# Semiclassical bounds on the Arrhenius prefactor ratio

## Model and conventions

A hydrogen atom passes from a donor A to an acceptor B through a linear transition state A–H–B. The treatment is semiclassical: the bound vibrations are quantised, and the passage over the barrier is classical. Three premises define the model.

- **P1.** A and B are infinitely heavy and at rest. The hydrogen, with its mass taken as 1 amu for H and 2 amu for D, moves on a potential surface that is the same for both isotopes. At the reactant minimum it has three real modes, a stretch and two bends. At the saddle point it has two real modes, the bends, and one unstable mode.
- **P2.** The real modes are harmonic, with frequencies independent of temperature.
- **P3.** The rate constant is that of conventional transition-state theory with a transmission coefficient of 1: there is neither tunnelling nor recrossing.

The symbol $\nu$ denotes a wavenumber of the H species, and $u=hc\nu/k_BT$. The isotopes share their force constants, so the corresponding wavenumber of the D species is $\nu/s$, with $s=\sqrt{m_\mathrm D/m_\mathrm H}=\sqrt2$. The isotope effect is $r=k_\mathrm H/k_\mathrm D$, and $y=\ln r$.

The local Arrhenius parameters of a rate constant $k$ belong to the tangent of its Arrhenius plot:

$$E=k_BT^2\,\frac{d\ln k}{dT},\qquad \ln A=\ln k+\frac{E}{k_BT}.$$

The straight line through two points $(1/T_1,y_1)$ and $(1/T_2,y_2)$, with $T_1<T_2$, has at $1/T=0$ the intercept

$$L=\frac{T_2y_2-T_1y_1}{T_2-T_1}.\tag{1}$$

The number $e^L$ is called the chord ratio, and $A_\mathrm H/A_\mathrm D$ the local ratio.

## Statement

**Mode factors.** Under P1–P3 the local ratio is a product over the three reactant modes (R), divided by a product over the two real transition-state modes ($\ddagger$):

$$\frac{A_\mathrm H}{A_\mathrm D}=\frac{\prod_\mathrm R a(u)}{\prod_\ddagger a(u)},\tag{2}$$

$$\ln a(u)=g(u)=\int_{u/s}^{u}\frac{C(x)}{x}\,dx,\qquad C(x)=\left[\frac{x/2}{\sinh(x/2)}\right]^2.\tag{3}$$

The factor $a$ falls strictly from $\sqrt2$ in the classical limit $u\to0$ to 1 in the quantum limit $u\to\infty$. A mode therefore contributes 1 in its quantum limit. In its classical limit it contributes $\sqrt2$ if it belongs to the reactant and $1/\sqrt2$ if it belongs to the transition state.

**Bounds.** For any positive wavenumbers and any temperature,

$$\frac12<\frac{A_\mathrm H}{A_\mathrm D}<2\sqrt2 .\tag{4}$$

Suppose in addition that the two transition-state bends can be matched with two different reactant modes, each with a wavenumber at least as high as that of its partner. This *matching condition* holds, for example, when neither bend stiffens on the way to the saddle point. The ratio then lies in Bell's range,

$$\frac12<\frac{A_\mathrm H}{A_\mathrm D}<\sqrt2 .\tag{5}$$

Neither interval can be narrowed under its premises.

**Chords.** The intercept $L$ is the mean of $\ln(A_\mathrm H/A_\mathrm D)$ over the temperatures from $T_1$ to $T_2$. The chord ratio obeys the same bounds as the local ratio.

## Proof

### The isotope effect

With energies measured from the bottom of its well, a harmonic mode has the partition function

$$q=\sum_{n=0}^\infty e^{-(n+1/2)u}=\frac1{2\sinh(u/2)}.$$

If the saddle point lies at an energy $V$ above the minimum, P3 gives

$$k=\frac{k_BT}{h}\,\frac{\prod_\ddagger q}{\prod_\mathrm R q}\;e^{-V/k_BT}.$$

The first and last factors are the same for H and D and cancel in $r$. Hence

$$y=\sum_\mathrm R f(u)-\sum_\ddagger f(u),\qquad f(u)=\ln\frac{\sinh(u/2)}{\sinh(u/2s)}.\tag{6}$$

### The factor of one mode

The definitions of $E$ and $A$ combine to $\ln A=d(T\ln k)/dT$, so that

$$\ln\frac{A_\mathrm H}{A_\mathrm D}=\frac{d(Ty)}{dT}.\tag{7}$$

Since $u$ is proportional to $1/T$, each term of (6) gives $d(Tf)/dT=f-uf'$. Carrying out the derivative yields

$$f-uf'=S(u/s)-S(u),\qquad S(x)=\frac x2\coth\frac x2-\ln\left(2\sinh\frac x2\right).$$

In the derivative of $S$ the two terms in $\coth(x/2)$ cancel, which leaves $S'(x)=-C(x)/x$. The difference $S(u/s)-S(u)$ is thus the integral in (3), and (2) follows.

The function $\sinh z/z=1+z^2/6+\dots$ has positive series coefficients and increases without bound for $z>0$. So $C$ falls strictly from 1 to 0. Replacing $C$ in (3) by its values at the two ends of the interval gives

$$C(u)\ln s<g(u)<C(u/s)\ln s .$$

It follows that $0<g<\ln s$, that $g\to\ln s$ as $u\to0$, and that $g\to0$ as $u\to\infty$. Differentiating (3) with respect to its limits gives

$$u\,g'(u)=C(u)-C(u/s)<0,\tag{8}$$

so the decrease of $a$ is strict.

### The bounds

The numerator of (2) lies between 1 and $s^3$, and the denominator between 1 and $s^2$. The quotient lies between $s^{-2}$ and $s^3$, which is (4).

Under the matching condition each transition-state factor is at least as large as the factor of its reactant partner, because $a$ decreases with wavenumber. The two matched quotients are then at most 1. The remaining reactant factor is below $s$, which proves (5).

Inserting the limits of $a$ into (2) gives the following cases.

| Reactant stretch | Reactant bends | Transition-state bends | $A_\mathrm H/A_\mathrm D$ | Matching possible |
|---|---|---|---|---|
| quantum | quantum | quantum | 1 | yes |
| quantum | quantum | classical | $1/2$ | yes |
| quantum | classical | classical | 1 | yes |
| classical | classical | classical | $\sqrt2$ | yes |
| quantum | classical | quantum | 2 | no |
| classical | classical | quantum | $2\sqrt2$ | no |

The second and fourth cases approach the ends of (5), and the second and sixth approach the ends of (4). Neither interval can therefore be narrowed.

### Chords

Integrating (7) from $T_1$ to $T_2$ and comparing with (1) gives

$$L=\frac1{T_2-T_1}\int_{T_1}^{T_2}\ln\frac{A_\mathrm H}{A_\mathrm D}\,dT .$$

The matching condition does not involve the temperature, so the integrand obeys the same bounds throughout the interval, and its mean obeys them too. The share of a single mode in $L$ is the mean of $g$,

$$\bar g(\nu)=\frac{T_2f(u_2)-T_1f(u_1)}{T_2-T_1},\qquad u_j=\frac{hc\nu}{k_BT_j}.\tag{9}$$

Like $g$, it falls strictly from $\ln s$ to 0 as $\nu$ increases.

## Inverse problem: wavenumbers from isotope effects

### Data

The following readings were made for the exercise and are rounded as data are.

| Reading | $T$ (K) | $r=k_\mathrm H/k_\mathrm D$ |
|---|---|---|
| $T_1$ | 260 | 33.3 |
| $T_0$ | 300 | 19.68 |
| $T_2$ | 340 | 13.23 |

Each $y=\ln r$ has an independent error of zero mean and standard deviation $\sigma$ = 0.003. The temperatures are taken as free of error.

The model is axially symmetric, so the bends form degenerate pairs. The reactant bends have the assumed wavenumber $\nu_\mathrm b$ = 1200 cm⁻¹. The wavenumber $\nu_\ddagger$ of the transition-state bends and the wavenumber $\nu_\mathrm{str}$ of the reactant stretch are unknown. One further premise is made for the inversion.

- **P4.** The reactant stretch is in its quantum limit.

The two unknowns and their standard errors are to be found from the outer readings. The middle reading is kept as a check.

### Result

The chord ratio is 0.659 ± 0.011, inside Bell's range. The wavenumbers of the model are

- $\nu_\ddagger$ = 410 ± 27 cm⁻¹,
- $\nu_\mathrm{str}$ = 3011 ± 29 cm⁻¹.

Their errors have the correlation coefficient 0.995.

### Solution

The function $f$ of (6) splits into a zero-point term and a remainder:

$$f(u)=\left(1-\frac1s\right)\frac u2+\ln\frac{1-e^{-u}}{1-e^{-u/s}}.\tag{10}$$

The remainder vanishes as $u\to\infty$, and P4 drops it for the stretch. Equation (6) then reads

$$Ty=\kappa\,\nu_\mathrm{str}+2Tf(u_\mathrm b)-2Tf(u_\ddagger),\qquad \kappa=\left(1-\frac1s\right)\frac{hc}{2k_B},\tag{11}$$

with $\kappa$ = 0.2107 cm K. The stretch term is independent of temperature and cancels in the difference (1). One equation in one unknown remains:

$$\bar g(\nu_\ddagger)=\bar g(\nu_\mathrm b)-\frac L2 .\tag{12}$$

Because $\bar g$ is strictly decreasing, (12) has one root if its right side lies between 0 and $\ln s$, and none otherwise. In terms of the chord ratio the window of solvability is

$$\tfrac12\,e^{2\bar g(\nu_\mathrm b)}<e^L<e^{2\bar g(\nu_\mathrm b)}.$$

Equation (9) gives $\bar g(\nu_\mathrm b)$ = 0.0667, so the window extends from 0.571 to 1.143. The outer readings give $L$ = -0.4175, and $e^L$ falls inside it. The right side of (12) is 0.2755, and the numerical root is $\nu_\ddagger$ = 410 cm⁻¹.

With this root, (11) at either outer temperature is linear in the stretch:

$$\nu_\mathrm{str}=\frac{T_1}{\kappa}\left[y_1-2f(u_{\mathrm b,1})+2f(u_{\ddagger,1})\right].$$

Its value is 3011 cm⁻¹. The inferred bends are softer than the reactant bends, so the matching condition holds.

At 300 K, equations (2) and (3) divide the local ratio among the modes as follows.

| Modes | $\nu$ (cm⁻¹) | $u$ | $a(u)$ | Factor in $A_\mathrm H/A_\mathrm D$ |
|---|---|---|---|---|
| reactant stretch | 3011 | 14.4 | 1.0004 | 1.0004 |
| two reactant bends | 1200 | 5.76 | 1.069 | 1.142 |
| two transition-state bends | 410 | 1.97 | 1.318 | 0.575 |

The product is $A_\mathrm H/A_\mathrm D$ = 0.658. Exchanging the reactant and transition-state bend wavenumbers violates the matching condition and gives 1.522. This exceeds $\sqrt2$, so the condition cannot be dropped from (5) even at these wavenumbers.

The plot compares the local ratio for the reactant of the table with that for a reactant whose three modes are all classical or all quantum, as $\nu_\ddagger$ is varied at 300 K. As the transition-state bends stiffen, the ratio rises from $1/2$ to 1 for the quantum reactant and from $\sqrt2$ to $2\sqrt2$ for the classical one, so these two curves approach the ends of (4). The tabulated reactant, with $\nu_\mathrm b$ = 1200 cm⁻¹ and $\nu_\mathrm{str}$ = 3011 cm⁻¹, lies near the quantum curve and stays inside Bell's range for every $\nu_\ddagger$.

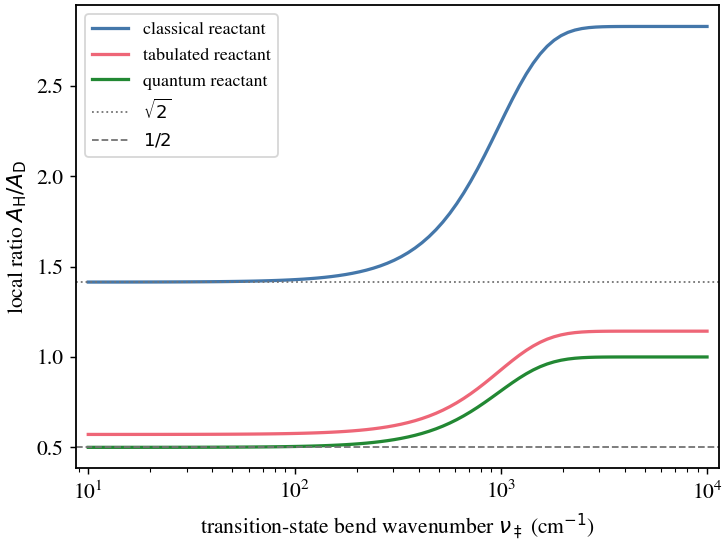

## Propagation of errors

### Random errors

The errors are propagated to first order. Equation (1) is linear in the readings, so independent errors give

$$\sigma_L=\sigma\,\frac{\sqrt{T_1^2+T_2^2}}{T_2-T_1}.$$

The extrapolation to $1/T=0$ multiplies the error of one reading by 5.35, giving $\sigma_L$ = 0.016. The standard error of the chord ratio is $e^L\sigma_L$.

For the wavenumbers, define

$$p(u)=u f'(u)=\frac u2\coth\frac u2-\frac u{2s}\coth\frac u{2s},$$

and let $p_j$ be its value for the transition-state bend at $T_j$. Varying (11) at fixed $\nu_\mathrm b$ gives

$$T_j\,\delta y_j=\kappa\,\delta\nu_\mathrm{str}-2T_jp_j\,\frac{\delta\nu_\ddagger}{\nu_\ddagger}.\tag{13}$$

Subtracting the equation for $j=1$ from that for $j=2$ eliminates the stretch, and substituting back recovers it. With $\Delta=T_1p_1-T_2p_2$,

$$\frac{\delta\nu_\ddagger}{\nu_\ddagger}=\frac{T_2\,\delta y_2-T_1\,\delta y_1}{2\Delta},\qquad \delta\nu_\mathrm{str}=\frac{T_1T_2\,(p_1\,\delta y_2-p_2\,\delta y_1)}{\kappa\Delta}.\tag{14}$$

The denominator does not vanish. Indeed $g=f-p$ implies $d(Tp)/dT=p-up'=ug'$, and (8) then gives

$$\Lambda\equiv\frac{\Delta}{T_2-T_1}=\frac1{T_2-T_1}\int_{T_1}^{T_2}\left[C(u_\ddagger/s)-C(u_\ddagger)\right]dT>0 .$$

Averaging the squares and the product of the two expressions in (14) gives the standard errors and their correlation coefficient:

$$\frac{\sigma_\ddagger}{\nu_\ddagger}=\frac{\sigma_L}{2\Lambda},\qquad \sigma_\mathrm{str}=\sigma\,\frac{T_1T_2\sqrt{p_1^2+p_2^2}}{\kappa\Delta},$$

$$\rho=\frac{T_1p_2+T_2p_1}{\sqrt{(T_1^2+T_2^2)(p_1^2+p_2^2)}}.$$

Here $p_1$ = 0.191, $p_2$ = 0.117, $\Delta$ = 9.82 K and $\Lambda$ = 0.123, which yield the errors stated in the result. A relative error of 0.3 % in each isotope effect becomes one of 6.5 % in the bend wavenumber. Solving (12) anew with $L-\sigma_L$ and $L+\sigma_L$, without linearising, gives 383 and 437 cm⁻¹.

The correlation is positive because a stiffer stretch raises $r$ and stiffer transition-state bends lower it, so the two changes can compensate. If $\nu_\ddagger$ were known independently, (13) at $T_1$ would fix the stretch to $\sigma T_1/\kappa$ = 3.7 cm⁻¹.

For small $u$, the expansion $p\simeq(1-s^{-2})u^2/12$ gives

$$\Lambda\simeq\frac{1-s^{-2}}{12\,T_1T_2}\left(\frac{hc\nu_\ddagger}{k_B}\right)^2 .$$

The relative error $\sigma_\ddagger/\nu_\ddagger$ therefore grows as $\nu_\ddagger^{-2}$ when the bends approach their classical limit, that is, when the chord ratio approaches the lower edge of its window.

### Errors in the premises

A term $\varepsilon_j$ that belongs on the right side of (6) but was left out must be subtracted from the reading. Its effect follows from (14) with $\delta y_j=-\varepsilon_j$.

**The stretch.** The term dropped by P4 is the remainder in (10). Evaluated at the inferred stretch and restored, it lowers $\nu_\ddagger$ by 0.8 cm⁻¹ and $\nu_\mathrm{str}$ by 0.9 cm⁻¹. Each shift is below a tenth of the corresponding standard error.

**The reactant bends.** A change of the assumed $\nu_\mathrm b$ adds $\varepsilon_j=2p(u_{\mathrm b,j})\,\delta\nu_\mathrm b/\nu_\mathrm b$. An increase of 1 % raises $\nu_\ddagger$ by 6.2 cm⁻¹ and lowers $\nu_\mathrm{str}$ by 16 cm⁻¹.

**Tunnelling.** Let P3 be relaxed by Wigner's factor $1+v^2/24$, where $v=hc\nu_*/k_BT$ and $\nu_*$ is the magnitude of the imaginary wavenumber of H at the saddle point. For D, $v$ is replaced by $v/s$. To order $v^2$ this adds $\varepsilon=(1-s^{-2})v^2/24$ to $y$, and by (1) it contributes

$$L_\mathrm{tun}=-\frac{1-s^{-2}}{24\,T_1T_2}\left(\frac{hc\nu_*}{k_B}\right)^2$$

to the intercept. To this order tunnelling lowers the chord ratio, and an inversion that omits it underestimates $\nu_\ddagger$. The contribution equals $-\sigma_L$ at $\nu_*$ = 181 cm⁻¹. With that barrier the outer readings are reproduced by $\nu_\ddagger$ = 437 cm⁻¹ and a readjusted stretch. A ratio inside Bell's range thus does not establish that tunnelling is absent.

## Checks on the inference

### The middle reading

Equation (11) predicts $r$ = 19.71 at 300 K, against the reading 19.68. Inserting (14) into (13) at $T_0$ gives the error of the predicted logarithm:

$$\delta y_0^\mathrm{pred}=\frac{(1-w)\,T_1\,\delta y_1+w\,T_2\,\delta y_2}{T_0},\qquad w=\frac{T_1p_1-T_0p_0}{\Delta}.$$

The middle reading is independent of the outer ones, so the residual $y_0-y_0^\mathrm{pred}$ has the standard deviation

$$\sigma\sqrt{1+\left[\frac{(1-w)T_1}{T_0}\right]^2+\left[\frac{wT_2}{T_0}\right]^2}.$$

This is 0.0037. The residual is −0.0018, smaller in magnitude, so the middle reading agrees with the model.

### The generating values

The readings were made from (6), without P4, with the assumed wavenumbers $\nu_\mathrm{str}$ = 3000 cm⁻¹ and $\nu_\ddagger$ = 400 cm⁻¹. Scatter and rounding displace each $y$ by less than $\sigma$. The inversion recovers both wavenumbers within one standard error. At 300 K a bend of 400 cm⁻¹ has $a$ = 1.322, so the transition-state pair contributes 0.572 to the ratio, compared with its classical limit of $1/2$.

### Readings without a solution

A second pair of readings, also made for the exercise and with the same $\sigma$, is $r$ = 52.4 at 260 K and $r$ = 15.12 at 340 K. Equation (1) gives a chord ratio of 0.266, and the intercept lies 39 standard errors below $\ln(1/2)$. The lower bound in (4) requires neither P4, nor the matching condition, nor a value of $\nu_\mathrm b$. No choice of the five real wavenumbers reproduces this pair, and a reaction that yields it violates at least one of P1–P3.